# Goldschmidt tolerance factor of perovskite ferroelectrics

For ions treated as hard spheres, the tolerance factor of a perovskite $AB\mathrm{O}_3$ is

$$t=\frac{r_A+r_{\mathrm O}}{\sqrt2\,(r_B+r_{\mathrm O})},$$

where $r_A$, $r_B$ and $r_{\mathrm O}$ are the radii of the two cations and of oxygen. Simultaneous A–O and B–O contact in the cubic structure requires $t=1$. For $t>1$ the B ion is loose in its cage; for $t<1$ the A ion is loose. The sections below derive these statements, and then show which distortion each case favours once an energy or volume criterion is added.

## Premises and conventions

1. The reference structure is cubic with lattice constant $a$. B sits at the origin, A at $(\tfrac12,\tfrac12,\tfrac12)a$, and the three oxygens of the cell at $(\tfrac12,0,0)a$, $(0,\tfrac12,0)a$ and $(0,0,\tfrac12)a$.
2. Each ion is a hard sphere of fixed radius. Two spheres may touch but not overlap, so the distance between their centres is at least the sum of their radii.
3. The radii obey $r_B\le r_{\mathrm O}\le r_A\le(1+\sqrt2)\,r_{\mathrm O}$.
4. Within the cubic structure, the net attraction between the ions pulls the cell to the smallest $a$ without overlap.

Two abbreviations are used throughout: $d=r_B+r_{\mathrm O}$ is the B–O contact distance, and $R=a/2$ is the half-width of the oxygen octahedron around B.

## Step 1: the two cation–oxygen distances

The oxygen at $(\tfrac12,0,0)a$ is a nearest neighbour of B at the origin. Their distance is

$$\ell_{BO}=\frac a2 .$$

By cubic symmetry B has six such neighbours.

The vector from the same oxygen to A is $(0,\tfrac12,\tfrac12)a$, so

$$\ell_{AO}=a\sqrt{\tfrac14+\tfrac14}=\frac{a}{\sqrt2}.$$

A has twelve such neighbours, one at the midpoint of each edge of the cube whose corners are the B ions.

## Step 2: the smallest cubic cell

The no-overlap rule for the two pairs reads

$$\frac{a}{\sqrt2}\ge r_A+r_{\mathrm O},\qquad \frac a2\ge r_B+r_{\mathrm O}.$$

Each inequality gives a lower bound on the lattice constant:

$$a\ge a_A=\sqrt2\,(r_A+r_{\mathrm O}),\qquad a\ge a_B=2\,(r_B+r_{\mathrm O}).$$

The other pairs add no stricter bound. When both inequalities hold, premise 3 gives, for the nearest pairs of each kind:

- **O–O:** $a/\sqrt2\ge r_A+r_{\mathrm O}\ge 2r_{\mathrm O}$.
- **A–A:** $a\ge\sqrt2\,(r_A+r_{\mathrm O})\ge2r_A$, where the last step is equivalent to $r_A\le(1+\sqrt2)\,r_{\mathrm O}$.
- **B–B:** $a\ge2(r_B+r_{\mathrm O})\ge2r_B$.
- **A–B:** $\sqrt3\,a/2\ge a/\sqrt2\ge r_A+r_{\mathrm O}\ge r_A+r_B$.

The smallest allowed lattice constant is therefore

$$a_0=\max(a_A,a_B).$$

## Step 3: the contact condition

A–O contact means $a=a_A$, and B–O contact means $a=a_B$. Both hold in one cell if and only if $a_A=a_B$. Dividing the first bound by the second gives

$$\frac{a_A}{a_B}=\frac{\sqrt2\,(r_A+r_{\mathrm O})}{2\,(r_B+r_{\mathrm O})}=\frac{r_A+r_{\mathrm O}}{\sqrt2\,(r_B+r_{\mathrm O})}=t .$$

Hence simultaneous contact requires $t=1$. Conversely, if $t=1$, the smallest cell has both contacts.

The radii must carry information beyond the two distances of the cubic cell. If $r_A+r_{\mathrm O}$ and $r_B+r_{\mathrm O}$ are both replaced by those distances, the ratio becomes

$$\frac{a/\sqrt2}{\sqrt2\,(a/2)}=1$$

for any $a$. This is an identity of the cubic geometry and does not test the fit of the ions.

## Step 4: which ion is loose

**Case $t>1$.** Now $a_A>a_B$, so $a_0=a_A$ and the A–O pairs touch. The octahedron has half-width $R=a_A/2=td$. The clearance between B and each of its six oxygens is

$$\delta_B=R-d=(t-1)\,d>0 .$$

**Case $t<1$.** Now $a_0=a_B$ and the B–O pairs touch. The clearance between A and each of its twelve oxygens is

$$\delta_A=\frac{a_B}{\sqrt2}-(r_A+r_{\mathrm O})=\sqrt2\,d-\sqrt2\,t\,d=\sqrt2\,(1-t)\,d>0 .$$

The sign of $t-1$ thus identifies the loose cation, and its magnitude sets the clearance.

## Step 5: a loose B ion favours polar off-centring

Clearance permits a displacement but does not drive it. For a driving force, add this premise: B carries a positive point charge $q$ and is attracted by its six nearest oxygens, each held fixed with charge $-q'$, where $q'>0$. Other electrostatic interactions are left out of this cage model.

Let $t>1$ and move B by $u$ along $z$, towards one oxygen. With $x=u/R$, the distances to the six oxygens are $R(1-x)$, $R(1+x)$ and four times $R\sqrt{1+x^2}$. The energy is

$$U(x)=-\frac{qq'}{4\pi\varepsilon_0R}\,s(x),\qquad s(x)=\frac1{1-x}+\frac1{1+x}+\frac4{\sqrt{1+x^2}} .$$

The first two terms add up to $2/(1-x^2)$. Differentiation gives

$$s'(x)=4x\left[\frac1{(1-x^2)^2}-\frac1{(1+x^2)^{3/2}}\right].$$

For $0<x<1$ the first fraction is larger than 1 and the second is smaller than 1. Therefore $s'(x)>0$, and $U$ falls as B leaves the centre.

The displacement ends at contact with the nearer oxygen:

$$R-u=d\quad\Rightarrow\quad u_{\max}=\delta_B=(t-1)\,d .$$

No other pair overlaps on the way. Oxygens off the $z$ line through B are at least $R>d$ away from that line. The A ions are at least $a/\sqrt2=r_A+r_{\mathrm O}\ge r_A+r_B$ away from it.

If B moves in the same direction in every cell, each cell's dipole moment changes by $qu$ along $z$, and the crystal becomes polar. The parallel arrangement is a further premise, since a single cage does not couple one cell to the next.

For $t\le1$ this displacement is blocked in the smallest cubic cell: there $R=d$, and any $u>0$ would make $R-u<d$.

## Step 6: a loose A ion favours octahedral tilts

For tilts, extend the smallest-cell premise from the cubic structure to a family of tilted structures: within this family, the structure of smaller volume without overlap is favoured. The octahedra stay regular. They rotate about $z$ by $+\varphi$ and $-\varphi$ on alternate B sites in each layer, with the same pattern in every layer, and $0\le\varphi\le\pi/4$.

**Cell dimensions.** Let $t<1$, so that B–O contact fixes the octahedral half-width at $d$. An octahedron centred at the origin and rotated by $+\varphi$ has a corner at $(d\cos\varphi,\,d\sin\varphi,\,0)$. Its neighbour along $x$, rotated by $-\varphi$, must share this corner. This places the neighbour's centre at $(2d\cos\varphi,0,0)$. The B–B distance is then $2d\cos\varphi$ in the plane and $2d$ along $z$, and the volume per formula unit is

$$V(\varphi)=8d^3\cos^2\varphi .$$

This is smaller than the cubic value $8d^3$ for $0<\varphi\le\pi/4$.

**A–O distances.** With A at $(d\cos\varphi,\,d\cos\varphi,\,d)$, the twelve distances split into three groups of four:

$$\ell_{1}=d\sqrt{2-\sin2\varphi},\qquad \ell_{2}=\sqrt2\,d\cos\varphi,\qquad \ell_{3}=d\sqrt{2+\sin2\varphi}.$$

The first follows from the shared corner above, whose separation from A is $(0,\,d\cos\varphi-d\sin\varphi,\,d)$. The second belongs to the oxygens on the rotation axes. The third belongs to corners that turn away from A.

**Small tilts are allowed.** In the cubic cell with $t<1$, the inequalities of step 2 leave a positive clearance for every pair other than B–O. Since distances vary continuously with $\varphi$, a sufficiently small tilt causes no overlap. It preserves B–O contact and reduces the volume, so it is favoured over the cubic structure.

**Limit set by the A–O pairs.** The contact distance is $r_A+r_{\mathrm O}=\sqrt2\,t\,d$. The condition $\ell_1\ge\sqrt2\,t\,d$ becomes

$$\sin2\varphi\le2(1-t^2).$$

The condition $\ell_2\ge\sqrt2\,t\,d$ becomes $\sin^2\varphi\le1-t^2$. It follows from the first, because $\sin^2\varphi\le\sin\varphi\cos\varphi$ for $\varphi\le\pi/4$. Premise 3 gives $r_A+r_{\mathrm O}\ge2r_{\mathrm O}$ and $r_B+r_{\mathrm O}\le2r_{\mathrm O}$, so $t\ge1/\sqrt2$ and the right-hand side is at most 1. The largest tilt compatible with the A–O pairs is therefore

$$\varphi_A=\tfrac12\arcsin\!\left[2(1-t^2)\right].$$

**Comparison with $t\ge1$.** Here A–O contact fixes the cubic half-width $R_0=a_A/2$. A tilt with half-width $R$ must satisfy $R\sqrt{2-\sin2\varphi}\ge\sqrt2\,R_0$. The smallest volume permitted by this condition, relative to the cubic one, is

$$v(\varphi)=\cos^2\varphi\left(1-\tfrac12\sin2\varphi\right)^{-3/2},\qquad v'(0)=\tfrac32 .$$

The positive slope shows that a small tilt enlarges the cell. The volume criterion therefore favours the cubic cell over small tilts when $t\ge1$, and favours small tilts when $t<1$.

## Summary of the model

| Tolerance factor | Touching pairs in the smallest cubic cell | Loose ion | Favoured distortion, with its added premise |
|---|---|---|---|
| $t>1$ | A–O | B | B off-centring, by attraction to the six oxygens |
| $t=1$ | A–O and B–O | none | neither of the two |
| $t<1$ | B–O | A | octahedral tilt, by reduction of volume |

## Numerical illustration: an SrTiO₃ substrate

Take an unstrained SrTiO₃ substrate at room temperature, with the compiled lattice constant $a=$ 3.905 Å (Yubo Zhang 2017). Here A is Sr and B is Ti. The model radii are assumed to be $r_{\mathrm O}=$ 1.35 Å and $r_A=$ 1.40 Å, and the B–O pairs are assumed to touch.

**B radius.** B–O contact gives

$$r_B=\frac a2-r_{\mathrm O},$$

which is 0.6025 Å. The three radii satisfy premise 3.

**Tolerance factor.** Since $r_B+r_{\mathrm O}=a/2$,

$$t=\frac{r_A+r_{\mathrm O}}{\sqrt2\,(a/2)}=\frac{\sqrt2\,(r_A+r_{\mathrm O})}{a},$$

so $t=$ 0.9959. This is below 1, in agreement with the assumed B–O contact: the A ion is the loose one.

**Clearance.** The A–O distance in the cubic cell is $a/\sqrt2=$ 2.7613 Å, while the radii add up to 2.7500 Å. The clearance is $\delta_A=$ 0.0113 Å. Increasing the assumed $r_A$ by this amount, at fixed $a$ and $r_{\mathrm O}$, would bring $t$ to 1.

**Tilt.** The A–O pairs permit a rotation of at most $\varphi_A=$ 0.466 degrees in the pattern of step 6.

Step 6 gives the largest tilt $\varphi_A$ that the A–O pairs permit as a function of $t$ alone, and this function is plotted here. The limit is zero at $t=1$ and grows as $t$ decreases, almost linearly at first and more steeply towards the left end. The vertical line marks $t=$ 0.9959 for the SrTiO₃ model, where little room for tilting is left.

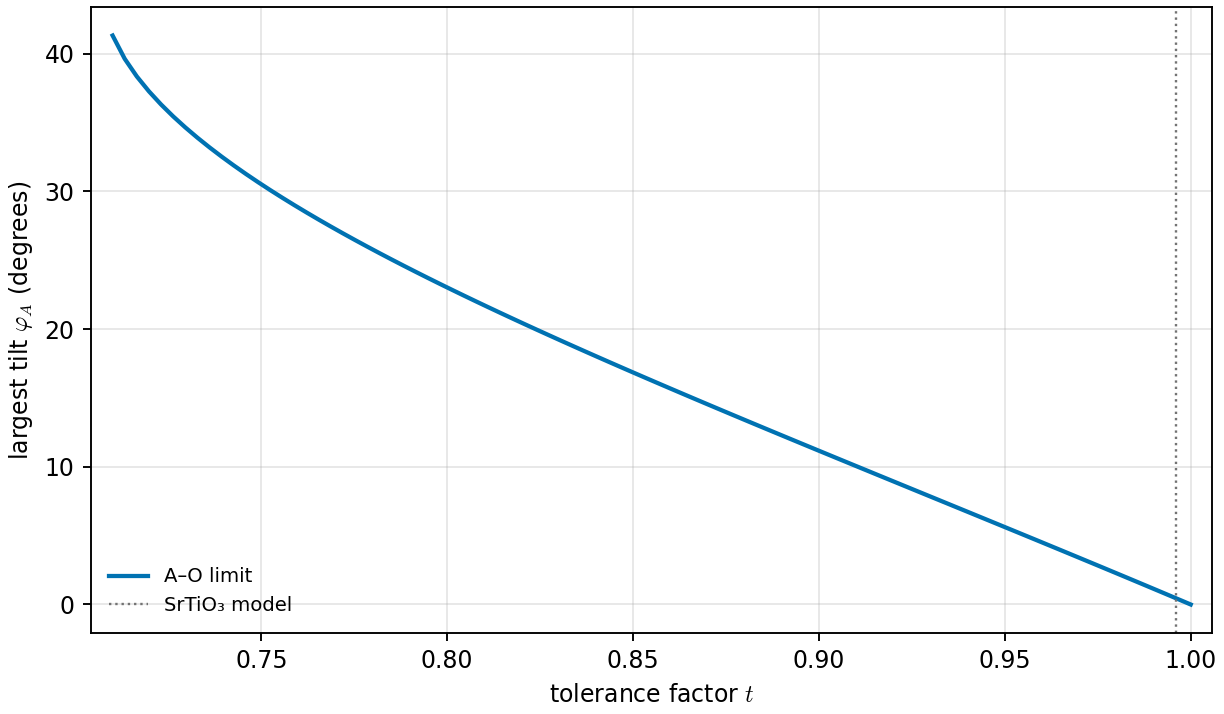

These values of $t$, $\delta_A$ and $\varphi_A$ belong to the hard-sphere model with the assumed radii. They are not measured properties of SrTiO₃.